# Margin comments on avalanche multiplication: one denominator for electrons and holes

**On "the high-field region".** It is the layer $0<x<W$ of a reverse-biased p-n diode, with the p side at $x<0$ and the n side beyond $W$. The field points towards $-x$, so electrons move to $+x$ and holes to $-x$. An electron creates on average $\alpha(x)\,dx$ pairs over a path $dx$, and a hole creates $\beta(x)\,dx$. Both coefficients are non-negative and piecewise continuous, and $W$ is finite. Two abbreviations serve throughout:

$$\varphi(x)=\int_0^x(\alpha-\beta)\,dx',\qquad D=1-\int_0^W\alpha\,e^{-\varphi}\,dx .$$

**On "the multiplication factors".** $M_n$ is the number of electrons leaving at $W$ per electron entering at $0$, with no hole entering at $W$. $M_p$ is the number of holes leaving at $0$ per hole entering at $W$, with no electron entering at $0$. The claim is that, for $D>0$,

$$M_n=\frac1D,\qquad M_p=\frac{e^{-\varphi(W)}}{D}=M_n\exp\!\Big(-\int_0^W(\alpha-\beta)\,dx\Big).$$

**On "hence the same breakdown voltage".** $D$ and $\varphi(W)$ depend on the voltage $V$ through the field. Let $D$ fall to zero from positive values at $V=V_b$. The factor $e^{-\varphi(W)}$ is finite and positive there, because it is the exponential of an integral of bounded functions over a finite layer. Hence $M_n$ and $M_p$ diverge together, although they differ at any voltage below $V_b$ where $\varphi(W)\ne0$. The condition is

$$\int_0^W\alpha\,\exp\!\Big(-\int_0^x(\alpha-\beta)\,dx'\Big)dx=1 .$$

## First derivation: balance of steady fluxes

**On the sign in the hole equation.** Let $F_n\ge0$ be the electron flux towards $+x$ and $F_p\ge0$ the hole flux towards $-x$, per unit area and time. Each ionisation adds one electron and one hole, at the rate $\alpha F_n+\beta F_p$ per unit volume. The electron flux grows along $+x$, and the hole flux grows along $-x$:

$$\frac{dF_n}{dx}=\alpha F_n+\beta F_p,\qquad \frac{dF_p}{dx}=-(\alpha F_n+\beta F_p).$$

The sum $F=F_n+F_p$ is therefore the same at every $x$. The fluxes add because opposite charges moving in opposite directions carry current in the same direction: the current density along $+x$ is $-qF$.

**On the integrating factor.** Replace $F_n$ by $F-F_p$ in the hole equation:

$$\frac{dF_p}{dx}-(\alpha-\beta)F_p=-\alpha F
\quad\Longrightarrow\quad
\frac{d}{dx}\big(F_p\,e^{-\varphi}\big)=-\alpha F\,e^{-\varphi}.$$

**On the boundary values, which sit at opposite ends.** Let electrons enter at $0$ with flux $F_n(0)=j_n$, and holes at $W$ with flux $F_p(W)=j_p$. Then $F_p(0)=F-j_n$. Integration from $0$ to $W$ gives

$$e^{-\varphi(W)}j_p-(F-j_n)=-F\int_0^W\alpha\,e^{-\varphi}\,dx,$$

and, after collecting the terms in $F$,

$$F\,D=j_n+e^{-\varphi(W)}\,j_p .$$

With $j_p=0$, the flux at $W$ consists of electrons, so $M_n=F/j_n=1/D$. With $j_n=0$, the flux at $0$ consists of holes, so $M_p=F/j_p=e^{-\varphi(W)}/D$. This is the result.

**On the meaning of $D\le0$.** If a positive flux enters, the right side of the last equation is positive. No $F\ge0$ can satisfy it when $D\le0$. The negative "multiplication" that the formula would return is thus the absence of a steady state under the stated premises.

**On the other form of the condition.** Since $(\alpha-\beta)e^{-\varphi}$ is the derivative of $-e^{-\varphi}$,

$$\int_0^W(\alpha-\beta)e^{-\varphi}\,dx=1-e^{-\varphi(W)}
\quad\Longrightarrow\quad
D=e^{-\varphi(W)}-\int_0^W\beta\,e^{-\varphi}\,dx .$$

Multiplication by $e^{\varphi(W)}$ gives

$$\frac1{M_p}=1-\int_0^W\beta\,\exp\!\Big(\int_x^W(\alpha-\beta)\,dx'\Big)dx .$$

The hole integral reaches one exactly when the electron integral does.

**On the need for feedback.** If $\beta=0$ throughout, the second form of $D$ reduces to $\exp(-\int_0^W\alpha\,dx)$, which is positive. Electrons alone multiply by a finite factor; divergence requires ionisation by both carriers.

## Second derivation: counting descendants

**On following one pair instead of a current.** Let $m(x)$ be the mean total number of pairs descended from one pair born at $x$, with that pair included. Its electron travels from $x$ to $W$ and its hole from $x$ to $0$. Their direct offspring have mean density $\alpha(x')$ at $x'>x$ and $\beta(x')$ at $x'<x$. Each offspring pair starts a family of its own, so

$$m(x)=1+\int_x^W\alpha\,m\,dx'+\int_0^x\beta\,m\,dx'.$$

**On what the end values mean.** A pair born at $0$ loses its hole at once, so it acts as an entering electron. Each pair in its family delivers one electron to $W$, hence $M_n=m(0)$. In the same way, $M_p=m(W)$.

**On solving the equation.** Suppose $m$ is bounded. Differentiation gives

$$\frac{dm}{dx}=-\alpha m+\beta m
\quad\Longrightarrow\quad m(x)=m(0)\,e^{-\varphi(x)} .$$

At $x=0$ the integral equation reads

$$m(0)=1+m(0)\int_0^W\alpha\,e^{-\varphi}\,dx=1+m(0)(1-D),$$

so $m(0)\,D=1$. Therefore $M_n=1/D$ and $M_p=m(W)=e^{-\varphi(W)}/D$, as before.

**On the supposition that the mean is bounded.** Count the generations one at a time. Let $m_0=1$, and let $m_{k+1}$ follow from inserting $m_k$ on the right side of the integral equation. Then $m_k$ counts the family up to generation $k$, and it rises with $k$ towards $m$.

For $D>0$, put $g(x)=e^{-\varphi(x)}/D$. Both $g$ and the right side formed with $g$ have the derivative $-(\alpha-\beta)g$, and at $x=0$ both equal $1/D$. So $g$ solves the equation. Since $g$ is positive, the equation gives $g\ge1=m_0$. If $m_k\le g$, inserting both on the right side gives $m_{k+1}\le g$. Every $m_k$ thus stays below $g$, and $m$ is bounded.

For $D\le0$, a bounded $m$ would require $m(0)\,D=1$ with $m(0)\ge1$, a contradiction. No bounded mean exists.

**On "injection-independent".** A pair created at any depth $x$, by light for instance, has the mean family size $e^{-\varphi(x)}/D$. The place of the start changes the numerator and leaves $D$ unchanged.

## What each route assumes

**Shared premises.** The geometry is one-dimensional. The coefficients depend on position and not on a carrier's earlier path. Carriers do not recombine in the layer, and their charge does not alter the field.

**Flux balance.** This route assumes a steady state, which makes $F$ uniform. It uses the mean generation rate $\alpha F_n+\beta F_p$ and needs no statement about the statistics of single events.

**Descendant counting.** This route assumes that the mean family of a pair depends on its birthplace and not on the other carriers present. It needs no steady state, since it counts a whole family regardless of when its members appear.

## The condition at work in a GaN diode model

**On the field.** Take a p-n diode on a native GaN substrate, with the field along the $c$ axis. The n-type drift layer has $N=$ 2 × 10¹⁶ $\text{cm}^{-3}$ ionised donors and is thicker than $W$. The p side is modelled as so heavily doped that its depletion width is zero. The static dielectric constant parallel to $c$ is $\varepsilon_r=$ 10.4 at 300 K (compiled value, Ioffe Institute). With $E$ the magnitude of the field, Poisson's equation gives

$$E(x)=E_m\Big(1-\frac xW\Big),\qquad W=\frac{\varepsilon_r\varepsilon_0E_m}{qN},\qquad V=\frac{E_mW}{2},$$

where $V$ is the full potential drop across the layer, built-in part included.

**On the coefficients.** The model assumes the power laws $\alpha=\alpha_0(E/E_0)^p$ and $\beta=\beta_0(E/E_0)^r$. The assumed parameters are $E_0=$ 3 × 10⁶ V/cm, $\alpha_0=$ 5 × 10³ $\text{cm}^{-1}$, $\beta_0=$ 5 × 10⁴ $\text{cm}^{-1}$, $p=$ 12 and $r=$ 5. The numbers below are therefore the model's. With $t=1-x/W$, and with $A=\alpha_0W(E_m/E_0)^p$ and $B=\beta_0W(E_m/E_0)^r$,

$$\varphi=\frac{A(1-t^{p+1})}{p+1}-\frac{B(1-t^{r+1})}{r+1},\qquad D=1-A\int_0^1t^p\,e^{-\varphi}\,dt .$$

**On the common voltage.** $D$ vanishes at a peak field of 2.79 × 10⁶ V/cm, where $W=$ 8.03 µm and $V_b=$ 1120 V. Solving the hole condition separately gives 1120 V. Below $V_b$ the two factors are:

| $V/V_b$ | $M_n$ | $M_p$ | $M_p/M_n$ |
|---|---|---|---|
| 0.95 | 2.02 | 103 | 51.0 |
| 0.999 | 71.5 | 6770 | 94.7 |

At both voltages holes multiply more than electrons. From the first row to the second, the ratio $M_p/M_n$ changes by a smaller factor than $M_n$ does: the vanishing $D$ drives both divergences, while the ratio tends to the finite value $e^{-\varphi(W)}=$ 95.9 at $V_b$.

How can two factors that differ so much diverge at the same voltage? The plot shows $M_n$, $M_p$ and their ratio against $V/V_b$ up to 0.999, with the doping $N=$ 2 × 10¹⁶ $\text{cm}^{-3}$ and the assumed ionisation coefficients held fixed. Both factors turn steeply upwards at the right edge, whereas their ratio rises smoothly and has no such upturn.

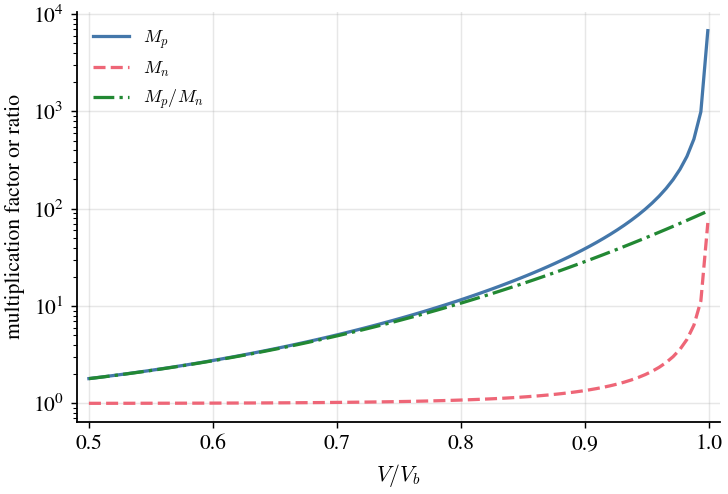

